Hermiticity defect of the superoperator Hamiltonian matrix

The superoperator Hamiltonian matrix is Hermitian if the reference average is stationary under H. For any other reference, the difference between the matrix and its Hermitian conjugate is the average of one commutator. This page derives that commutator, finds its order in perturbation theory, treats the Hartree–Fock case, and evaluates it for a Hubbard dimer with a Gutzwiller reference.

1. Premises and conventions

• The one-particle basis is finite, so all operators are finite matrices and traces are cyclic.
• H is Hermitian and conserves particle number.
• [P,Q] = PQ − QP and {P,Q} = PQ + QP.
• Averages are ⟨P⟩ = Tr(ρP), with ρ† = ρ, ρ ≥ 0 and Tr ρ = 1. A pure reference |Φ⟩ has ρ = |Φ⟩⟨Φ| / ⟨Φ|Φ⟩.
• The superoperator L acts on operators as LX = [X,H]. With the opposite choice, LX = [H,X], every matrix element of L and every defect below changes sign.
• The scalar product of operators is (Y|X) = ⟨{Y†,X}⟩.

Since ρ is Hermitian, ⟨P⟩* = ⟨P†⟩. Applied to P = {Y†,X}, this gives

(Y|X)* = ⟨{X†,Y}⟩ = (X|Y).   (1)

The matrix of L has the elements L_YX = (Y|LX). By (1), the corresponding element of the Hermitian conjugate matrix is

(L_XY)* = (X|LY)* = (LY|X).   (2)

The Hermiticity defect is therefore

D(Y,X) = L_YX − (L_XY)* = (Y|LX) − (LY|X).   (3)

2. The defect as a commutator average

The adjoint of LY is

(LY)† = (YH − HY)† = HY† − Y†H = −[Y†,H].

Inserting this in (3) gives

D(Y,X) = ⟨{Y†,[X,H]}⟩ + ⟨{[Y†,H],X}⟩.   (4)

The two anticommutators written out are

{Y†,[X,H]} = Y†XH − Y†HX + XHY† − HXY†,
{[Y†,H],X} = Y†HX − HY†X + XY†H − XHY†.

In the sum, Y†HX and XHY† cancel. What remains is

Y†XH + XY†H − HXY† − HY†X = {X,Y†}H − H{X,Y†}.

Hence

D(Y,X) = ⟨[A,H]⟩, with A = {X,Y†}.   (5)

No property of ρ beyond Hermiticity has entered, and X and Y may be any operators of the finite space.

The defect has a direct meaning for the matrix. Replacing L by its Hermitian part, (L + L†)/2, subtracts D(Y,X)/2 from each element L_YX.

3. Stationary references

Cyclic invariance of the trace turns (5) into

D(Y,X) = Tr(ρAH) − Tr(ρHA) = Tr(HρA) − Tr(ρHA) = Tr([H,ρ]A).   (6)

If [H,ρ] = 0, then D(Y,X) = 0 for every pair X, Y. This covers two cases:

• A stationary ensemble, for which ρ commutes with H by definition.
• A pure eigenstate, H|Ψ⟩ = E|Ψ⟩. Here Hρ = Eρ = ρH, because E is real.

A Hermitian L matrix has a consequence for the poles. Let S_YX = (Y|X) be the overlap matrix of the chosen operators, and let the poles ω follow from Lv = ωSv. For Z = Σ v_X X, the number v†Sv = ⟨{Z†,Z}⟩ is a sum of averages of Z†Z and ZZ†, so it is not negative. If S is positive definite, then v†Sv > 0. When the defect vanishes for all pairs, v†Lv is real, and ω = v†Lv / v†Sv is real.

4. Order of the defect for an approximate reference

Let H = H₀ + λV with real λ, and let |Ψ(λ)⟩ be an eigenvector of H that depends smoothly on λ near λ = 0 and does not vanish there. A reference is called exact through order n if, with a suitable choice of scalar factor,

|Φ(λ)⟩ = |Ψ(λ)⟩ + λⁿ⁺¹ |χ(λ)⟩,   (7)

where |χ(λ)⟩ stays bounded as λ → 0. X and Y are taken independent of λ.

Both |Φ⟩⟨Φ| and ⟨Φ|Φ⟩ differ from their counterparts built with |Ψ⟩ by λⁿ⁺¹ times a bounded quantity. The norm has a nonzero limit, so division by it keeps this property:

ρ = ρ_Ψ + λⁿ⁺¹ κ, with κ bounded.   (8)

Insert (8) in (6). The part with ρ_Ψ vanishes because ρ_Ψ commutes with the full H, and

D(Y,X) = λⁿ⁺¹ Tr([H,κ]A).   (9)

The trace is bounded as λ → 0. The defect is thus of order n+1 or higher. The order is higher for those pairs X, Y whose trace in (9) vanishes at λ = 0.

5. Hartree–Fock reference: the a–a and a–f₃ blocks

Let a_p† and a_p create and annihilate an electron in spin orbital p. The simple operators a_p form the manifold a, and the products a_q†a_r a_s form the manifold f₃.

For the a–a block, {a_p,a_q†} = δ_pq is a number. It commutes with H, so (5) gives D = 0 for every reference.

For the a–f₃ block take X = a_p and Y = a_q†a_r a_s, so that Y† = a_s†a_r†a_q. Moving a_p to the right through the two creators gives

a_p a_s†a_r†a_q = δ_ps a_r†a_q − δ_pr a_s†a_q + a_s†a_r†a_p a_q.

The other half of the anticommutator is a_s†a_r†a_q a_p = −a_s†a_r†a_p a_q, which cancels the last term. Therefore

A = {a_p,Y†} = δ_ps a_r†a_q − δ_pr a_s†a_q.   (10)

A is a one-body operator, and it is enough to study M = a_r†a_q.

Let |Φ⟩ be a normalised Hartree–Fock determinant that satisfies the Brillouin theorem for every single excitation, ⟨Φ|H a_v†a_o|Φ⟩ = 0, with o occupied and v virtual. The spin orbitals are those of the determinant. The average to be found is

⟨[M,H]⟩ = ⟨Φ|MH|Φ⟩ − ⟨Φ|HM|Φ⟩.   (11)

• r and q both occupied: M|Φ⟩ = δ_rq|Φ⟩ and M†|Φ⟩ = δ_rq|Φ⟩. The two terms of (11) are equal and cancel.
• r and q both virtual: M|Φ⟩ = 0 and M†|Φ⟩ = 0. Both terms vanish.
• r virtual, q occupied: M|Φ⟩ is a single excitation, so the second term vanishes by the Brillouin theorem. The first vanishes because M†|Φ⟩ = a_q†a_r|Φ⟩ = 0.
• r occupied, q virtual: M|Φ⟩ = 0 removes the second term. M†|Φ⟩ is a single excitation, and the complex conjugate of the Brillouin condition removes the first.

So D = 0 throughout the a–f₃ block. A change of the one-particle basis does not alter this, because D is linear in X and antilinear in Y.

In the f₃–f₃ block, A can contain two-body operators. The Brillouin theorem concerns single excitations and does not make their commutator averages vanish. The dimer below supplies a nonzero case.

6. Hubbard dimer with a Gutzwiller reference

The model has two sites and two electrons, one of each spin. With hopping t > 0 and on-site repulsion U > 0,

H = −t Σ_σ (c1σ†c2σ + c2σ†c1σ) + U (n1↑n1↓ + n2↑n2↓).

The basis is |ij⟩ = ci↑†cj↓†|0⟩, where i is the site of the up electron and j that of the down electron. The Gutzwiller reference multiplies each doubly occupied configuration of the uncorrelated state by a factor g > 0:

|G⟩ = (g|11⟩ + |12⟩ + |21⟩ + g|22⟩) / √N, with N = 2(1+g²).   (12)

The value g = 1 is the determinant with both electrons in the bonding orbital.

The a–f₃ block comes first. By (10), A is a combination of one-body operators.

• Spin-flip operators change the spin projection. The average of their commutator with H in |G⟩ is zero.
• For the others, H, M and |G⟩ are real in the site basis. A real average equals that of the transposed operator, so ⟨[M,H]⟩ = −⟨[M†,H]⟩. For M = niσ this gives zero at once.
• For M = c1σ†c2σ, exchanging the two sites leaves H and |G⟩ unchanged and turns M into M†. Hence ⟨[M,H]⟩ = ⟨[M†,H]⟩ as well, and both are zero.

The a–f₃ block of this dimer is therefore Hermitian for every g, and a defect has to be sought in the f₃–f₃ block. Write B = c1↓†c2↓ and choose

X = n1↓c1↑,  Y = B†c1↑ = c2↓†c1↓c1↑.

Spin-down bilinears commute with spin-up operators. Also n1↓B = B and Bn1↓ = 0. Then

A = {n1↓c1↑, Bc1↑†} = n1↓B c1↑c1↑† + Bn1↓ c1↑†c1↑ = (1 − n1↑)B.   (13)

In the two-electron space, A moves the down electron from site 2 to site 1 if the up electron is on site 2. It maps |22⟩ to |21⟩ and the other three basis states to zero.

The defect follows from (5) and three facts:

• ⟨G|A = ⟨22|/√N, because |21⟩ has coefficient 1/√N in |G⟩.
• ⟨22|H|G⟩ = (Ug − 2t)/√N, because |22⟩ is coupled by hopping to |12⟩ and |21⟩.
• A|G⟩ = g|21⟩/√N and ⟨G|H|21⟩ = −2tg/√N, because |21⟩ is coupled to |11⟩ and |22⟩.

Thus

D = ⟨AH⟩ − ⟨HA⟩ = [(Ug − 2t) + 2tg²]/N = [Ug − 2t(1−g²)] / [2(1+g²)].   (14)

The two matrix elements can also be found separately, which checks (14). Commuting X with H gives

LX = −t n1↓c2↑ + U n1↓c1↑ − t(B − B†)c1↑.

The three terms of {Y†,LX} have these averages:

• The first gives t⟨Bc1↑†c2↑⟩ = tg²/N, from moving the pair from site 2 to site 1.
• The second gives U⟨A⟩ = Ug/N.
• The third gives t⟨n2↓(1−n1↓)(1−n1↑) + n1↓(1−n2↓)n1↑⟩ = 2tg²/N, the weight of the two doubly occupied configurations times t.

Therefore

(Y|LX) = (Ug + 3tg²)/N.   (15)

For the transposed element,

LY = −t B†c2↑ + U(1 − n2↑)B†c1↑ − t(n2↓ − n1↓)c1↑.

The terms of {X†,LY} contribute as follows:

• The first gives t⟨B†c1↑†c2↑⟩ = t/N, from exchanging the sites of the two electrons, |21⟩ → |12⟩.
• The second gives U⟨(1−n2↑)(1−n1↑)B†⟩ = 0, since the up electron occupies one of the sites.
• The third gives t⟨n1↓(1−n2↓)⟩ = t(1+g²)/N.

Therefore

(X|LY) = t(2+g²)/N.   (16)

Both elements are real, and (15) minus (16) reproduces (14).

The defect is tied to the energy. From (12),

E(g) = ⟨H⟩ = (Ug² − 4tg)/(1+g²),
dE/dg = 2[Ug − 2t(1−g²)]/(1+g²)² = 4D/(1+g²).   (17)

For this pair, the defect vanishes where the energy is stationary in g. With u = U/(4t), the positive root is

g* = √(1+u²) − u.   (18)

At g*, |G⟩ is an eigenstate. The |12⟩ component of H|G⟩ = E|G⟩ requires E = −2tg, and the |11⟩ component requires Ug − 2t = Eg. Together they are the condition D = 0, and the other two components repeat them. By section 3, all defects then vanish.

Expansion at fixed t gives g* = 1 − u + u²/2 + …, which tests the order rule with λ = u:

• g = 1 is exact through order 0. Equation (14) gives D = U/4 = tu, of order 1.
• g = 1 − u is exact through order 1. Equation (14) gives D = −tu²/[1+(1−u)²], of order 2.

7. Numerical illustration

Take a model dimer with assumed parameters t = 0.5 eV and U = 1 eV, so that u = 0.500. Equations (14) to (16) give, for three values of the Gutzwiller factor:

Uncorrelated reference, g = 1
  (Y|LX) = 0.625 eV
  (X|LY) = 0.375 eV
  D = 0.250 eV

First-order reference, g = 1 − u = 0.500
  (Y|LX) = 0.350 eV
  (X|LY) = 0.450 eV
  D = −0.100 eV

Stationary reference, g = g* = 0.618
  (Y|LX) = 0.431 eV
  (X|LY) = 0.431 eV
  D = 0

The defect changes sign between the first two references, because g* lies between their values of g. At g* the two elements coincide and this pair of entries is Hermitian.

Subtracting (16) from (15) to obtain the defect (14) is shown here as a function of g, with t = 0.5 eV and U = 1 eV held fixed. As g increases, (Y|LX) rises and (X|LY) falls. They cross at g* = 0.618, where D passes from negative to positive values.

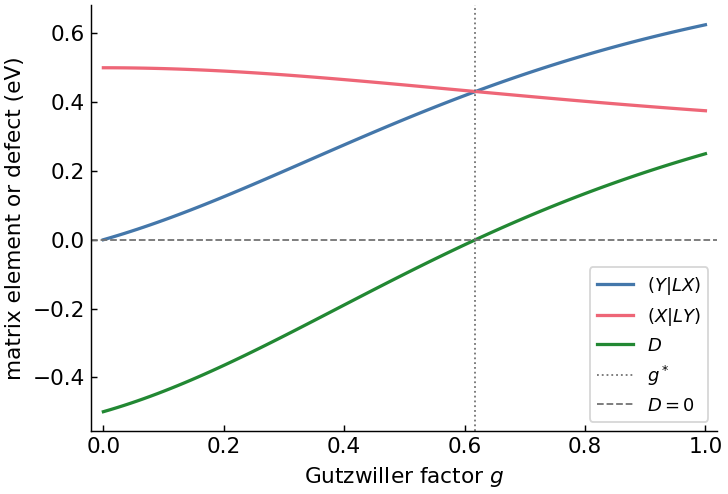

